\section*{How much charge does a gate field put into a Gaussian band of oxide traps?}

\textbf{Question.} I am modelling an n-type transistor with a MoS$_2$ channel and a HfO$_2$ gate oxide. The oxide contains slow electron traps, spread uniformly with density $N$ over a depth $d$ next to the channel, and their energies form a Gaussian band of mean $m$ and width $s$. A positive gate bias sets up an oxide field $F$, which lowers the deeper traps more than the shallow ones, so the filled part of the band changes with depth. Is there a closed form for the number of filled traps per unit area if I treat the Fermi function as a step? How much of that number is due to the bias, what threshold shift does it produce, and how do the numbers come out at $F=3$ MV/cm?

\bigskip

\textbf{Answer.} There is a closed form. The filled fraction at each depth is a Gaussian tail integral, and since the trap levels fall linearly with depth, the sum over depth is one more integral of that tail. The same function then gives the threshold shift and the corrections for temperature and for the field of the trapped charge.

\subsection*{1. Premises and conventions}

Let $q>0$ be the elementary charge. All energies are electron energies, measured from the conduction band edge of the channel.

\begin{enumerate}
\item \emph{Geometry.} The channel is a sheet at $x=0$. The oxide, of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, fills $0<x<t_{\mathrm{ox}}$, and the gate is at $x=t_{\mathrm{ox}}$. Nothing varies along the channel, and there is no field on its far side, $x<0$.

\item \emph{Traps.} The layer $0<x<d$, with $d\le t_{\mathrm{ox}}$, contains $N$ traps per unit \emph{volume}, all energies counted. A trap is neutral when empty and has charge $-q$ when filled. At zero electrostatic potential, the number of traps per unit volume and unit energy is
\begin{equation}
G(E)=\frac{N}{\sqrt{2\pi}\,s}\exp\!\left[-\frac{(E-m)^2}{2s^2}\right],
\label{eq:band}
\end{equation}
so the width $s$ is the standard deviation. Any other oxide charge is fixed and lies beyond $d$.

\item \emph{Field.} The potential $\phi$ is zero at the channel and rises towards the gate, with slope $F>0$ at the interface. Each trap level follows the potential rigidly and lies at $E-q\phi(x)$. In placing the levels we leave out the potential of the trapped charge itself, so that $\phi(x)=Fx$ in the trap layer.

\item \emph{Filling.} While the bias is applied, the traps in the layer come to equilibrium with the Fermi level $E_F$ of the channel. The thermal width is neglected: a state is filled if it lies below $E_F$ and empty if it lies above.

\item \emph{Channel.} The channel has a parabolic band of effective mass $m^*$ and total (spin and valley) degeneracy $g$, filled by the same rule. Threshold is the state in which this band is just empty, with $F=0$ and $E_F=0$.

\item \emph{Slowness.} Before the bias is applied, the traps are in equilibrium at threshold. Afterwards the threshold voltage is read so quickly that no trap changes its charge during the reading.
\end{enumerate}

Premises 1 to 4 give the occupancy for a given $E_F$. Premise 5 fixes $E_F$, and premise 6 turns the occupancy into a threshold shift.

\subsection*{2. The filled fraction at one depth}

Define the standard normal density and its upper tail,
\begin{equation}
p(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
Q(z)=\int_z^\infty p(y)\,dy=\frac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).
\end{equation}
Differentiation gives $p'=-zp$ and $Q'=-p$. Since $p$ is even and has unit area, $Q(-z)=1-Q(z)$.

By premise 3, a trap of energy $E$ at depth $x$ has its level at $E-qFx$. By premise 4 it is filled when $E<E_F+qFx$. The number of filled traps per unit volume is therefore
\begin{equation}
\rho(x)=\int_{-\infty}^{E_F+qFx}G(E)\,dE .
\end{equation}
Insert \eqref{eq:band} and substitute $y=(m-E)/s$, so that $dE=-s\,dy$. The lower limit becomes $y=+\infty$ and the upper limit becomes $y=(m-E_F-qFx)/s$. Reversing the limits absorbs the minus sign, and
\begin{equation}
\rho(x)=N\,Q\!\left(z_0-\frac{qFx}{s}\right),\qquad z_0=\frac{m-E_F}{s}.
\label{eq:rho}
\end{equation}
Thus $z_0$ is the height of the band centre above the Fermi level at the interface, in units of the width. We also write
\begin{equation}
u=\frac{qFd}{s},\qquad z_1=z_0-u ,
\end{equation}
where $u$ is the drop of the levels across the layer and $z_1$ is the height of the band centre at the back of the layer, both in units of $s$. Because $Q$ is a decreasing function, $\rho$ increases with depth, from $NQ(z_0)$ to $NQ(z_1)$.

\subsection*{3. Two integrals of the tail}

For $y>0$, the inequality $y\le v$ under the integral sign gives
\begin{equation}
0<yQ(y)\le\int_y^\infty v\,p(v)\,dv=p(y).
\end{equation}
Hence $yQ(y)$ and $y^2Q(y)$ both tend to zero as $y\to\infty$, and the boundary terms at infinity vanish in the following integrations by parts. The first is
\begin{equation}
\begin{aligned}
J(z)\equiv\int_z^\infty Q(y)\,dy
&=\Big[yQ(y)\Big]_z^\infty+\int_z^\infty y\,p(y)\,dy\\
&=p(z)-zQ(z).
\end{aligned}
\label{eq:J}
\end{equation}
By its definition $J$ is positive, with $J'=-Q$ and $J''=p$. Using $Q(-z)=1-Q(z)$ in \eqref{eq:J} gives the reflection rule
\begin{equation}
J(-z)=p(z)+z\,[1-Q(z)]=J(z)+z .
\label{eq:reflect}
\end{equation}

The threshold shift will need the integral of $J$. Integration by parts gives $\int_z^\infty y^2p\,dy=zp(z)+Q(z)$, and then
\begin{equation}
\int_z^\infty yQ(y)\,dy=-\frac{z^2}{2}Q(z)+\frac12\big[zp(z)+Q(z)\big].
\end{equation}
Subtracting this from $\int_z^\infty p\,dy=Q(z)$ leaves
\begin{equation}
K(z)\equiv\int_z^\infty J(y)\,dy=\frac12\big[(1+z^2)\,Q(z)-z\,p(z)\big].
\label{eq:K}
\end{equation}
This function is positive too, and $K'=-J$.

\subsection*{4. The areal occupancy}

The number of filled traps per unit area is $n=\int_0^d\rho\,dx$. In \eqref{eq:rho} substitute $z=z_0-qFx/s$, so that $dx=-(s/qF)\,dz$. The interface maps to $z_0$ and the back of the layer to $z_1$, which gives
\begin{equation}
n=\frac{Ns}{qF}\int_{z_1}^{z_0}Q(z)\,dz .
\end{equation}
By \eqref{eq:J} the integral equals $J(z_1)-J(z_0)$. Under premises 1 to 4, therefore,
\begin{equation}
\boxed{\;n=\frac{Ns}{qF}\left[J\!\left(z_0-\frac{qFd}{s}\right)-J(z_0)\right],\qquad J(z)=p(z)-zQ(z).\;}
\label{eq:main}
\end{equation}
The length $s/(qF)$ is the distance over which the levels fall by one width, so the prefactor is a number per unit area. It can also be written $Nd/u$. In that form, $n/(Nd)$ is the mean of $Q$ over the interval from $z_1$ to $z_0$, and so
\begin{equation}
Nd\,Q(z_0)<n<Nd\,Q(z_1)<Nd .
\end{equation}

\subsection*{5. Limiting forms}

In this section $z_0$ is held fixed, so that the effect of tilting the levels is seen separately from that of moving the Fermi level.

\emph{Weak field.} The first three derivatives of $J(z_0-u)$ with respect to $u$, taken at $u=0$, are $Q(z_0)$, $p(z_0)$ and $z_0p(z_0)$. Taylor expansion of \eqref{eq:main} then gives
\begin{equation}
n=Nd\left[Q(z_0)+\frac{u}{2}\,p(z_0)+\frac{u^2}{6}\,z_0\,p(z_0)+O(u^3)\right].
\label{eq:weak}
\end{equation}
The factor $1/F$ in \eqref{eq:main} thus causes no divergence. The first term, $NdQ(z_0)$, is present without any field, so \eqref{eq:main} is the total occupancy and includes traps that were filled before the bias. The second term equals $G(E_F)\,qFd^2/2$: it is the trap density at the Fermi level, times the mean drop $qFd/2$ of the levels, times the depth $d$.

\emph{Narrow band or strong field.} Let $m>E_F$. The band centre reaches the Fermi level at the depth
\begin{equation}
x_c=\frac{m-E_F}{qF},
\end{equation}
which lies inside the layer when $z_1<0$. The reflection rule \eqref{eq:reflect} gives $J(z_1)=\max(-z_1,0)+J(|z_1|)$ for either sign of $z_1$. Since $-z_1s/(qF)=d-x_c$, equation \eqref{eq:main} becomes
\begin{equation}
n=N\max(d-x_c,\,0)+\frac{Ns}{qF}\big[J(|z_1|)-J(z_0)\big].
\label{eq:ramp}
\end{equation}
For non-negative arguments $J$ lies between $0$ and $J(0)=1/\sqrt{2\pi}$, so the second term is smaller in magnitude than $Ns/(\sqrt{2\pi}\,qF)$. As $s\to0$ at fixed $m-E_F$ it vanishes, and the first term is left: no trap is filled below the field $(m-E_F)/(qd)$, and above that field all traps between $x_c$ and $d$ are filled. As $F\to\infty$ at fixed $s$, both $x_c$ and the second term tend to zero, and $n$ saturates at $Nd$.

\emph{Band centre above the Fermi level throughout.} Equations \eqref{eq:J} and \eqref{eq:K} combine to the identity
\begin{equation}
\frac{p(z)}{1+z^2}-J(z)=\frac{2zK(z)}{1+z^2},
\end{equation}
whose right side is positive for $z>0$. Dropping the negative term $-J(z_0)$ in \eqref{eq:main}, we obtain
\begin{equation}
n<\frac{Ns}{qF}\,\frac{p(z_1)}{1+z_1^2}\qquad(z_1>0).
\end{equation}
Below the field $(m-E_F)/(qd)$, the occupancy is therefore bounded by a Gaussian in the height of the band centre at the back of the layer.

\subsection*{6. The part activated by the bias}

The bias raises the Fermi level as well as tilting the trap levels. By premise 1 the field at the interface ends on the channel electrons, so Gauss's law fixes their areal density $n_{\mathrm{ch}}$ through $qn_{\mathrm{ch}}=\varepsilon F$. By premise 5 these electrons fill a disc of radius $k_F$ in wave-vector space, with $n_{\mathrm{ch}}=gk_F^2/(4\pi)$ and $E_F=\hbar^2k_F^2/(2m^*)$. Eliminating $k_F$ gives
\begin{equation}
E_F=\frac{n_{\mathrm{ch}}}{D}=\frac{\varepsilon F}{qD},\qquad D=\frac{g\,m^*}{2\pi\hbar^2}.
\label{eq:fermi}
\end{equation}
This is the Fermi level to be used in $z_0$.

Before the bias, premise 6 puts the device at $F=0$ and $E_F=0$. Equation \eqref{eq:rho} then gives the uniform filled density $NQ(z_r)$, with $z_r=m/s$. The bias-activated occupancy is the difference
\begin{equation}
\Delta n=\frac{Ns}{qF}\big[J(z_1)-J(z_0)\big]-Nd\,Q(z_r),
\label{eq:dn}
\end{equation}
and the bias-activated charge per unit area is $-q\,\Delta n$. At every depth the argument $z_0-qFx/s$ of $Q$ in \eqref{eq:rho} starts from $z_r$ and decreases as $F$ grows, because both $E_F$ and $qFx$ increase. It follows that $\Delta n$ is positive and increases with $F$.

\subsection*{7. The threshold shift}

The filled traps carry the charge density $-q\rho$, so Poisson's equation reads $d^2\phi/dx^2=q\rho/\varepsilon$, apart from fixed charge, which cancels in the shift. At threshold both $\phi$ and its slope vanish at $x=0$. Integrating twice from there, with $\rho$ frozen by premise 6, gives the potential at the gate:
\begin{equation}
\phi(t_{\mathrm{ox}})=\frac{q}{\varepsilon}\int_0^d(t_{\mathrm{ox}}-x)\,\rho(x)\,dx .
\label{eq:poisson}
\end{equation}
The gate voltage is $\phi(t_{\mathrm{ox}})+E_F/q$ plus a constant set by the band offsets. Since $E_F=0$ at threshold both before and after the bias, the threshold shift is the change in \eqref{eq:poisson}.

We need the first moment $M=\int_0^d x\rho\,dx$. With the substitution of section 4, $x=(s/qF)(z_0-z)$. Integrating by parts with $Q=-J'$ and then using \eqref{eq:K},
\begin{equation}
\begin{aligned}
M&=N\left(\frac{s}{qF}\right)^2\int_{z_1}^{z_0}(z_0-z)\,Q(z)\,dz\\
&=\frac{Nd^2}{u^2}\left\{\Big[-(z_0-z)J(z)\Big]_{z_1}^{z_0}-\int_{z_1}^{z_0}J(z)\,dz\right\}\\
&=\frac{Nd^2}{u^2}\big[\,uJ(z_1)-K(z_1)+K(z_0)\big].
\end{aligned}
\label{eq:moment}
\end{equation}
The uniform initial filling has the first moment $Nd^2Q(z_r)/2$. The centroid $\bar x$ of the activated charge and the threshold shift are thus
\begin{equation}
\bar x=\frac{M-\tfrac12Nd^2Q(z_r)}{\Delta n},\qquad
\Delta V_T=\frac{q\,\Delta n}{\varepsilon}\,(t_{\mathrm{ox}}-\bar x).
\label{eq:shift}
\end{equation}
The added density is positive throughout the layer, so $0<\bar x<d$ and the shift is positive: a higher gate voltage is needed to bring electrons into the channel.

\subsection*{8. Restoring the thermal width}

Replace the step in premise 4, for the traps, by the Fermi function $f(\eta)=1/(1+e^{\eta})$, where $\eta=(E-qFx-E_F)/(k_BT)$, and keep $E_F$ and $F$ fixed. The Fermi function is an average of steps:
\begin{equation}
f(\eta)=\int_{-\infty}^{\infty}w(y)\,\Theta(y-\eta)\,dy,\qquad
w(y)=-f'(y)=\frac{1}{4\cosh^2(y/2)},
\end{equation}
with $\Theta$ the unit step. Each step in this average is that of premise 4 with the Fermi level moved to $E_F+k_BTy$. The integrands are non-negative, so the order of the integrations can be exchanged. Regarding \eqref{eq:main} as a function $n(z_0)$ at fixed $u$, we find
\begin{equation}
n_T=\int_{-\infty}^{\infty}w(y)\,n(z_0-\theta y)\,dy,\qquad\theta=\frac{k_BT}{s}.
\end{equation}
The weight $w$ is even and has unit area. The standard Fermi integrals give its second moment as $4\int_0^\infty yf\,dy=\pi^2/3$ and its fourth as $8\int_0^\infty y^3f\,dy=7\pi^4/15$. Expand $n(z_0-\theta y)$ to third order, with the Lagrange remainder at fourth order. The odd terms integrate to zero, and $J''=p$ gives
\begin{equation}
n_T=n+\frac{\pi^2\theta^2}{6}\,\frac{Nd}{u}\big[p(z_1)-p(z_0)\big]+R .
\label{eq:thermal}
\end{equation}

To bound $R$, note that the fourth derivative of $n$ is $(Nd/u)[p''(z_1)-p''(z_0)]$. The function $p''=(z^2-1)p$ has the derivative $z(3-z^2)p$. Its minimum is therefore $-p(0)$, at $z=0$, and its maximum is $2e^{-3/2}p(0)$, at $z=\pm\sqrt3$. No difference of two of its values exceeds the distance between these extremes. Multiplying by $\theta^4/4!$ and by the fourth moment of $w$,
\begin{equation}
|R|\le\frac{7\pi^4\theta^4}{360}\,\frac{Nd}{u}\,\frac{1+2e^{-3/2}}{\sqrt{2\pi}} .
\label{eq:bound}
\end{equation}
The thermal width thus enters at second order in $k_BT/s$. The second-order term adds charge when $|z_1|<|z_0|$ and removes charge when $|z_1|>|z_0|$.

\subsection*{9. Restoring the field of the trapped charge}

Return to step filling, and now let the levels follow the full potential, at the same interface field $F$ and hence the same $E_F$. The argument of section 2 gives $\rho=NQ(z_0-q\phi/s)$. With $\psi=q\phi/s$, $\xi=x/d$ and primes on $\psi$ denoting $d/d\xi$, Poisson's equation becomes
\begin{equation}
\psi''=\lambda\,Q(z_0-\psi),\qquad\psi(0)=0,\quad\psi'(0)=u,\qquad
\lambda=\frac{q^2Nd^2}{\varepsilon s}.
\label{eq:self}
\end{equation}
Multiply by $2\psi'$. Since the derivative of $J(z_0-\psi)$ with respect to $\psi$ is $Q(z_0-\psi)$, one integration gives
\begin{equation}
\psi'=U(\psi)\equiv\sqrt{u^2+2\lambda\big[J(z_0-\psi)-J(z_0)\big]} .
\end{equation}
Separating variables, the value $\psi_d$ at the back of the layer is the root of
\begin{equation}
\int_0^{\psi_d}\frac{d\psi}{U(\psi)}=1 .
\label{eq:root}
\end{equation}
The integral of \eqref{eq:self} over the layer shows that the self-consistent occupancy is $n_{\mathrm{sc}}=Nd\,[U(\psi_d)-u]/\lambda$. Multiplying numerator and denominator by $U(\psi_d)+u$ gives
\begin{equation}
n_{\mathrm{sc}}=\frac{2Nd}{U(\psi_d)+u}\big[J(z_0-\psi_d)-J(z_0)\big].
\label{eq:nsc}
\end{equation}
As $\lambda\to0$, both $U$ and $\psi_d$ tend to $u$, and \eqref{eq:main} is recovered. For $\lambda>0$, equation \eqref{eq:self} has $\psi''>0$, so $\psi>u\xi$ inside the layer. The levels then lie lower than in the uniform field, and $n_{\mathrm{sc}}>n$ at equal interface field.

\subsection*{10. Numerical illustration}

Take a model of MoS$_2$ electrons facing a HfO$_2$ defect band at $F=3$ MV/cm. All of the following parameters are assumed, so the results are those of the model. The channel has $m^*=0.5\,m_e$, with $m_e$ the free electron mass, and $g=4$. The oxide has $\varepsilon_r=20$ and $t_{\mathrm{ox}}=10$ nm. The traps have $N=1.0 \times 10^{19}\ \mathrm{cm^{-3}}$ over $d=2$ nm, with mean energy $m=0.5$ eV above the channel band edge and width $s=0.2$ eV.

Gauss's law gives $n_{\mathrm{ch}}=3.32 \times 10^{13}\ \mathrm{cm^{-2}}$, and \eqref{eq:fermi} gives $E_F=0.0794$ eV. The levels fall by $qFd=0.600$ eV across the layer. The reduced variables are
\begin{equation}
z_0=2.10,\qquad u=3,\qquad z_1=-0.897,\qquad z_r=2.50.
\end{equation}
Since $z_1$ is negative, the band centre crosses the Fermi level inside the layer, at $x_c=1.40$ nm. The filled fraction rises from $Q(z_0)=0.0177$ at the interface to $Q(z_1)=0.815$ at depth $d$.

With $J(z_1)=0.998$, $J(z_0)=0.00641$ and $Ns/(qF)=6.67 \times 10^{11}\ \mathrm{cm^{-2}}$, equation \eqref{eq:main} yields
\begin{equation}
n=6.61 \times 10^{11}\ \mathrm{cm^{-2}},
\end{equation}
which is $33.0\,\%$ of the $Nd=2.00 \times 10^{12}\ \mathrm{cm^{-2}}$ traps in the layer. In the decomposition \eqref{eq:ramp}, a band of zero width would hold $5.98 \times 10^{11}\ \mathrm{cm^{-2}}$, and the finite width adds $6.31 \times 10^{10}\ \mathrm{cm^{-2}}$.

At $T=300$ K we have $\theta=0.129$. The second-order term of \eqref{eq:thermal} raises $n$ by $0.62\,\%$, and the bound \eqref{eq:bound} on the remainder is $0.031\,\%$ of $n$. For the field of the trapped charge, $\lambda=0.181$, the root of \eqref{eq:root} is $\psi_d=3.017$, and \eqref{eq:nsc} exceeds $n$ by $0.38\,\%$. Each of the two corrections is below one per cent for these parameters.

The field $F$ is varied in the figure, which shows the filled fraction $n/(Nd)$ from \eqref{eq:main}, without these corrections, for the widths $s=0.1$, $0.2$ and $0.4$ eV, with $E_F$ following \eqref{eq:fermi} and the other parameters as above. A band of zero width stays empty up to $F=2.21$ MV/cm, and a finite width rounds off this onset and fills traps at lower fields. All the curves cross at half filling, at $F=3.95$ MV/cm, where $x_c=d/2$ and the second term of \eqref{eq:ramp} vanishes; above that field a wider band holds less charge.

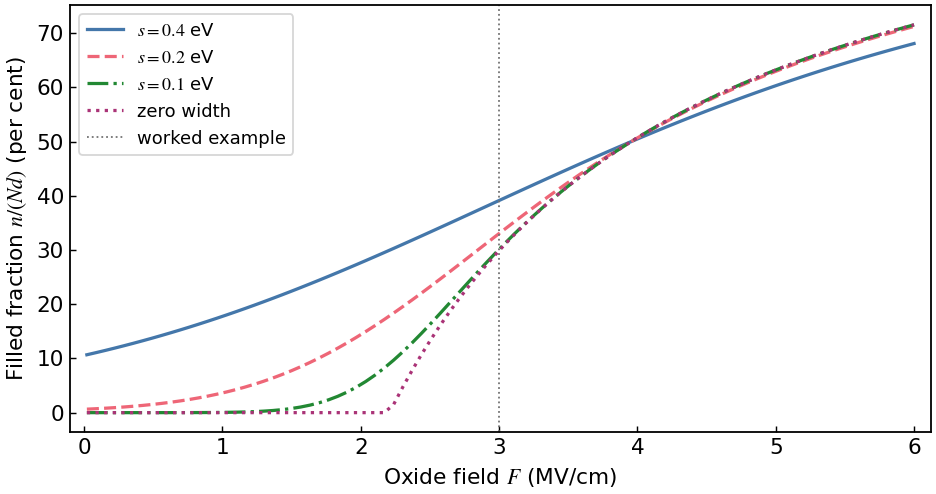

Before the bias the layer held $NdQ(z_r)=1.24 \times 10^{10}\ \mathrm{cm^{-2}}$. Equations \eqref{eq:dn}, \eqref{eq:moment} and \eqref{eq:shift} then give the bias-activated occupancy, its centroid and the threshold shift of the model:
\begin{equation}
\Delta n=6.49 \times 10^{11}\ \mathrm{cm^{-2}},\qquad
\bar x=1.45\ \mathrm{nm},\qquad
\Delta V_T=50.2\ \mathrm{mV}.
\end{equation}